# Moiré displacement gain of a reversed grating pair

Two marks lie side by side. In the first, the template carries a grating of period $p_1$ and the panel beneath it one of period $p_2$. In the second, the two periods are swapped. Relative to the panel, a template shift drives the two fringe patterns in opposite directions. For an overlay error $\Delta$ the distance between the patterns changes by

$$|\Delta|\,\frac{p_1+p_2}{|p_2-p_1|}.$$

This page derives the result with its sign, shows how to read it from an image, and works out what a deformable panel does to it.

## Premises and conventions

**Coordinates.** The axis $x$ is fixed to the camera and runs across the grating lines. The template is displaced by $u_t$ and the panel by $u_s$, both positive towards $+x$. The overlay error is

$$\Delta = u_t-u_s .$$

**Gratings.** Each grating modulates the light sinusoidally. In a general mark the template has period $p_t$ and the panel has period $p_s\neq p_t$. At zero displacement both gratings have a maximum at $x=0$.

**Image.** The recorded intensity is the product of a template factor and a panel factor:

$$I(x)=\Big[t_0+t_1\cos\frac{2\pi(x-u_t)}{p_t}\Big]\Big[s_0+s_1\cos\frac{2\pi(x-u_s)}{p_s}\Big], \tag{1}$$

with positive coefficients $t_0,t_1,s_0,s_1$. This is a shadow model: diffraction across the gap between template and panel is left out by premise.

**Displacements.** Until stated otherwise, $u_t$ and $u_s$ are constant over the area of both marks. The template and panel therefore neither rotate nor stretch within that area.

**Mark names.** The two marks differ in the assignment of the periods:

| Mark | Template period $p_t$ | Panel period $p_s$ |
|---|---|---|
| A | $p_1$ | $p_2$ |
| B | $p_2$ | $p_1$ |

## Step 1: find the slow fringe in the product

Multiply out (1) and apply $\cos a\cos b=\tfrac12\cos(a-b)+\tfrac12\cos(a+b)$ to the product of the two cosines. With

$$a=\frac{2\pi(x-u_t)}{p_t},\qquad b=\frac{2\pi(x-u_s)}{p_s},$$

the intensity becomes

$$I=t_0s_0+s_0t_1\cos a+t_0s_1\cos b+\tfrac12t_1s_1\cos(a-b)+\tfrac12t_1s_1\cos(a+b). \tag{2}$$

The term in $a-b$ is the moiré fringe. Its argument is

$$a-b=2\pi\left[\left(\frac1{p_t}-\frac1{p_s}\right)x-\left(\frac{u_t}{p_t}-\frac{u_s}{p_s}\right)\right]. \tag{3}$$

The coefficient of $x$ contains the signed spatial frequency

$$f=\frac1{p_t}-\frac1{p_s}=\frac{p_s-p_t}{p_tp_s}. \tag{4}$$

Its sign is positive when the template has the finer grating and negative when the panel has it. The fringe period is a length, so it takes the magnitude:

$$P=\frac1{|f|}=\frac{p_tp_s}{|p_s-p_t|}. \tag{5}$$

Swapping $p_t$ and $p_s$ leaves $P$ unchanged. Marks A and B therefore have the same fringe period, while their signed frequencies are opposite. That change of sign is the origin of the opposite motion.

## Step 2: locate a fringe maximum

The moiré term has a positive coefficient, so it is largest where $a-b$ is a multiple of $2\pi$. At zero displacement one maximum lies at $x=0$. Follow this maximum continuously as the displacements grow. It remains at $a-b=0$, and its position $X$ obeys

$$fX=\frac{u_t}{p_t}-\frac{u_s}{p_s}.$$

Divide by $f$ and insert (4):

$$X=\frac{p_tp_s}{p_s-p_t}\left(\frac{u_t}{p_t}-\frac{u_s}{p_s}\right)=\frac{p_su_t-p_tu_s}{p_s-p_t}. \tag{6}$$

The moiré term can now be written as

$$\tfrac12t_1s_1\cos\big[2\pi f(x-X)\big]=\tfrac12t_1s_1\cos\frac{2\pi(x-X)}{P}. \tag{7}$$

The second form holds for either sign of $f$ because the cosine is even. The other maxima lie at $X+kP$ with integer $k$.

Equation (6) passes a simple test. If the template and panel move together by $u$, then $u_t=u_s=u$ and $X=u$. The fringe is carried along with them, without magnification.

## Step 3: apply the result to both marks

For mark A, insert $p_t=p_1$ and $p_s=p_2$ into (6):

$$X_A=\frac{p_2u_t-p_1u_s}{p_2-p_1}. \tag{8}$$

For mark B, insert $p_t=p_2$ and $p_s=p_1$:

$$X_B=\frac{p_1u_t-p_2u_s}{p_1-p_2}=\frac{p_2u_s-p_1u_t}{p_2-p_1}. \tag{9}$$

To see the motion relative to the panel, subtract $u_s$ from each position. In mark A the terms in $p_1u_s$ cancel:

$$X_A-u_s=\frac{p_2u_t-p_1u_s-(p_2-p_1)u_s}{p_2-p_1}=\frac{p_2}{p_2-p_1}\,\Delta. \tag{10}$$

In mark B the terms in $p_2u_s$ cancel:

$$X_B-u_s=\frac{p_2u_s-p_1u_t-(p_2-p_1)u_s}{p_2-p_1}=-\frac{p_1}{p_2-p_1}\,\Delta. \tag{11}$$

The two factors have opposite signs, so the fringes move oppositely relative to the panel. The pattern that follows the template is the one whose template grating is finer. For $p_2>p_1$ this is mark A.

The magnitudes of the two factors differ by one. The opposite motion is therefore not symmetric about the panel's position. It is symmetric about another point, found in Step 5.

## Step 4: take the relative displacement

Subtract (11) from (10). The panel displacement $u_s$ drops out of the left side, and the two contributions add on the right:

$$\boxed{X_A-X_B=G\,\Delta,\qquad G=\frac{p_1+p_2}{p_2-p_1}} \tag{12}$$

With this definition $G$ carries a sign. It is positive for $p_2>p_1$ and negative for $p_2<p_1$. The magnitude of the relative displacement is

$$|X_A-X_B|=\frac{p_1+p_2}{|p_2-p_1|}\,|\Delta|. \tag{13}$$

Two consequences follow directly.

- **A camera shift cancels.** Moving the origin of $x$ adds the same constant to $X_A$ and $X_B$. Their difference is unchanged.
- **A common motion cancels.** If template and panel move together, $\Delta$ is unchanged and so is $X_A-X_B$.

The swap is essential to (12). Two marks with the same period assignment would have the same $X$ by (6), and their relative displacement would be zero for every $\Delta$.

## Step 5: use the sum as a second reading

Adding (8) and (9) gives

$$X_A+X_B=\frac{(p_2-p_1)u_t+(p_2-p_1)u_s}{p_2-p_1}=u_t+u_s. \tag{14}$$

The midpoint of the two followed maxima lies at $(u_t+u_s)/2$, the mean displacement of template and panel. The fringes move symmetrically about this point.

If the camera is stationary, (12) and (14) together give both displacements:

$$u_t=\tfrac12\left(X_A+X_B+\frac{X_A-X_B}{G}\right),\qquad
u_s=\tfrac12\left(X_A+X_B-\frac{X_A-X_B}{G}\right). \tag{15}$$

The overlay error needs the difference alone. The separate displacements also need the sum, and the sum changes when the camera moves.

## Step 6: read the fringe position from an image

The image contains all the terms in (2), so the moiré term has to be separated from the rest. Choose periods that fit a common length $q$: one is $Nq$ and the other $(N+1)q$, with integer $N\ge2$. Then (5) gives

$$P=N(N+1)q.$$

One fringe period holds $N+1$ periods of the finer grating and $N$ periods of the coarser one. In units of $1/P$, the oscillating terms of (2) have these frequencies:

| Term | Frequency in units of $1/P$ |
|---|---|
| Moiré term | $1$ |
| Coarser grating | $N$ |
| Finer grating | $N+1$ |
| Sum term | $2N+1$ |

All are integers, and for $N\ge2$ the moiré term alone has frequency 1. Define the projection

$$C=\frac2P\int_{x_0}^{x_0+P}I(x)\,e^{2\pi ix/P}\,dx. \tag{16}$$

Over a full period $P$, the integral of $e^{2\pi imx/P}$ vanishes for every nonzero integer $m$. The constant term and the terms of frequency $N$, $N+1$ and $2N+1$ therefore contribute nothing. For the moiré term, write the cosine in (7) as half the sum of two exponentials. One of them cancels the $x$ dependence of the factor in (16), and the other integrates to zero. What remains is

$$C=\tfrac12t_1s_1\,e^{2\pi iX/P}. \tag{17}$$

The phase of $C$ gives $X$ up to a multiple of $P$. The starting point $x_0$ does not matter, provided that the phase factor in (16) keeps the common origin of $x$ for both marks.

Multiplying $C_A$ by the complex conjugate of $C_B$ subtracts their phases:

$$\arg(C_AC_B^*)=\frac{2\pi(X_A-X_B)}{P}\quad\text{modulo }2\pi. \tag{18}$$

## Step 7: find the unambiguous range

Insert (12) and (5) into (18). The factor $|p_2-p_1|$ from $1/P$ cancels the denominator of $G$ up to its sign:

$$\arg(C_AC_B^*)=\operatorname{sgn}(p_2-p_1)\,\frac{2\pi\Delta}{\Lambda}\quad\text{modulo }2\pi,\qquad
\Lambda=\frac{p_1p_2}{p_1+p_2}. \tag{19}$$

Overlay errors that differ by $\Lambda$ produce the same relative phase. If it is known beforehand that

$$|\Delta|<\frac{\Lambda}{2}=\frac{p_1p_2}{2(p_1+p_2)}, \tag{20}$$

then the phase lies between $-\pi$ and $\pi$, and one value of $\Delta$ fits it. 

For periods $Nq$ and $(N+1)q$ the gain and the range become

$$|G|=2N+1,\qquad \Lambda=\frac{N(N+1)}{2N+1}\,q. \tag{21}$$

## Step 8: carry a reading error to the overlay error

Suppose that $X_A$ and $X_B$ have independent reading errors of zero mean and equal standard deviation $\sigma_X$. The variance of their difference is $2\sigma_X^2$. Equation (12) divides the difference by $G$, so

$$\sigma_\Delta=\frac{\sqrt2\,\sigma_X}{|G|}. \tag{22}$$

At fixed $\sigma_X$, a larger gain lowers the overlay uncertainty in inverse proportion.

## What a flexible panel changes

The derivation so far gives the panel one displacement for both marks. Two relaxations of this premise show what the mark pair measures when the panel deforms.

### Different displacements under the two marks

Let the panel move by $u_{sA}$ under mark A and by $u_{sB}$ under mark B, each constant within its mark. The template still moves by $u_t$ at both. Insert these displacements into (8) and (9):

$$X_A-X_B=\frac{(p_1+p_2)u_t-p_1u_{sA}-p_2u_{sB}}{p_2-p_1}.$$

Dividing by $G$ gives the overlay error that the reader infers:

$$\Delta_{\text{read}}=u_t-\frac{p_1u_{sA}+p_2u_{sB}}{p_1+p_2}. \tag{23}$$

The mark pair reports the template position relative to a weighted mean of the two panel displacements. Each weight is the period of the template grating in that mark, divided by $p_1+p_2$. The weights add to one, so a difference between the two panel displacements is not multiplied by $G$ in the inferred overlay.

### Stretch along the grating

Now let the panel displacement vary along $x$ but be the same in both marks at equal $x$. Let $u_s(x)$ be the displacement of the panel point that now lies at camera coordinate $x$. That point came from $x-u_s(x)$, so the panel factor in (1) keeps its form with $u_s$ replaced by $u_s(x)$. The arguments of the two moiré terms are

$$\psi_A=2\pi\left[\frac{x-u_t}{p_1}-\frac{x-u_s(x)}{p_2}\right],\qquad
\psi_B=2\pi\left[\frac{x-u_t}{p_2}-\frac{x-u_s(x)}{p_1}\right].$$

In their sum the terms proportional to $x$ cancel:

$$\psi_A(x)+\psi_B(x)=-2\pi\left(\frac1{p_1}+\frac1{p_2}\right)\big[u_t-u_s(x)\big]. \tag{24}$$

The sum of the arguments at one coordinate thus gives the overlay error at that coordinate, even when the panel is stretched. For a linear displacement $u_s(x)=b+ex$, its value at $x=0$ gives $u_t-b$ and its slope gives $e$:

$$\frac{d(\psi_A+\psi_B)}{dx}=2\pi\left(\frac1{p_1}+\frac1{p_2}\right)e. \tag{25}$$

Equation (24) concerns the local arguments. The projection (16) was derived for constant displacement across its window, and that premise still applies when (16) is used.

For constant $u_s$, equation (24) also confirms the main result. By (7), $\psi_A=2\pi f_A(x-X_A)$ and $\psi_B=-2\pi f_A(x-X_B)$, where $f_A$ is the signed frequency of mark A. Their sum is $-2\pi f_A(X_A-X_B)$. Equating this to (24) gives

$$X_A-X_B=\frac{1/p_1+1/p_2}{1/p_1-1/p_2}\,\Delta=\frac{p_1+p_2}{p_2-p_1}\,\Delta,$$

in agreement with (12).

## Numerical illustration: a mark pair on a large flexible display panel

The gratings have periods $p_1=$ 10 µm and $p_2=$ 11 µm. At the mark pair, the template is displaced by an assumed $u_t=$ 0.15 µm and the panel by an assumed $u_s=$ −0.35 µm. Both displacements are constant over the two marks. The overlay error is therefore $\Delta=$ 0.500 µm.

**Gain and fringe period.** Equation (12) gives $G=$ 21, and (5) gives $P=$ 110 µm. The periods fit the scheme of Step 6 with $N=$ 10 and $q=$ 1 µm.

**Fringe positions.** Equations (8) and (9) give the camera coordinates. Subtracting $u_s$ gives the motion relative to the panel:

| Mark | Position in camera frame (µm) | Motion relative to panel (µm) |
|---|---|---|
| A | 5.15 | 5.50 |
| B | −5.35 | −5 |

The signs in the last column show the opposite motion. The relative displacement is

$X_A-X_B=$ 10.5 µm.

The lines for marks A and B slope in opposite directions, and the line for their difference $X_A-X_B$ is steeper than either. They show the fringe displacements relative to the panel against the overlay error $\Delta$, with the periods fixed at $p_1=$ 10 µm and $p_2=$ 11 µm. The template's own displacement relative to the panel is drawn on the same scale for comparison, and the vertical line marks the overlay error of this example.

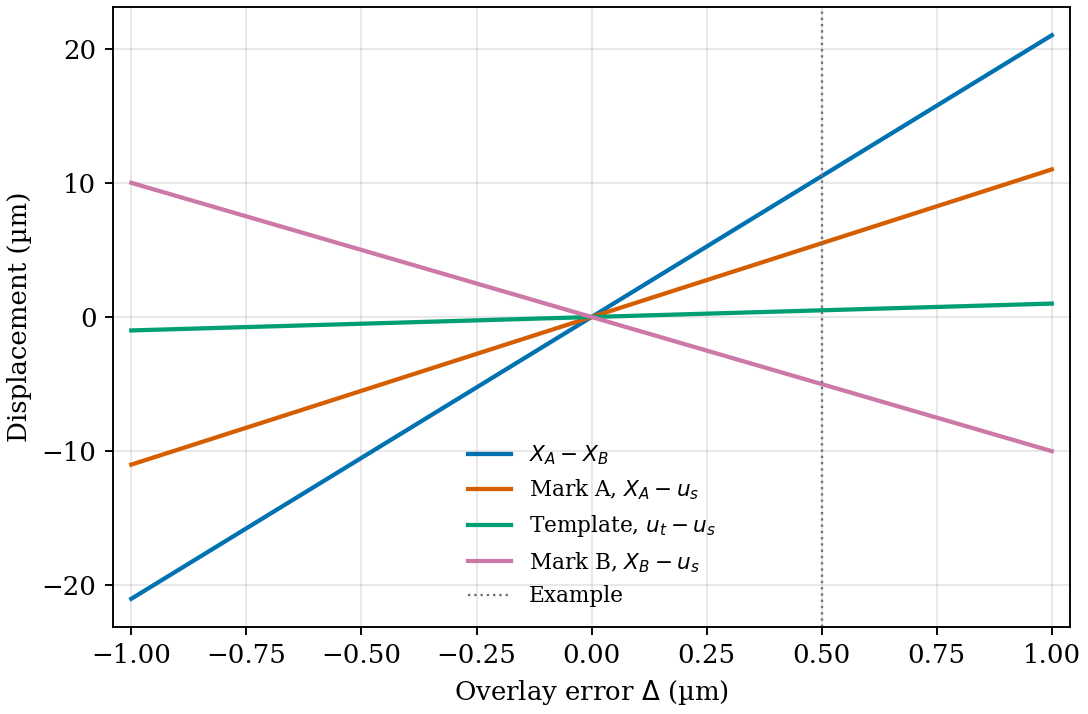

**Range.** Equation (20) requires $|\Delta|$ to be below 2.62 µm. The overlay error meets this condition, so the relative phase of 0.600 rad identifies it.

**Recovery from the image.** Take assumed grating coefficients $t_0=$ 0.5, $t_1=$ 0.4, $s_0=$ 0.5 and $s_1=$ 0.3 in both marks. Numerical integration of (16) over one fringe period of the full intensity (1), followed by (18), gives a relative displacement of 10.5 µm. Division by $G$ returns $\Delta=$ 0.500 µm.

**Reading error.** For an assumed standard deviation of 0.5 µm in each fringe position, (22) gives an overlay standard deviation of 33.7 nm.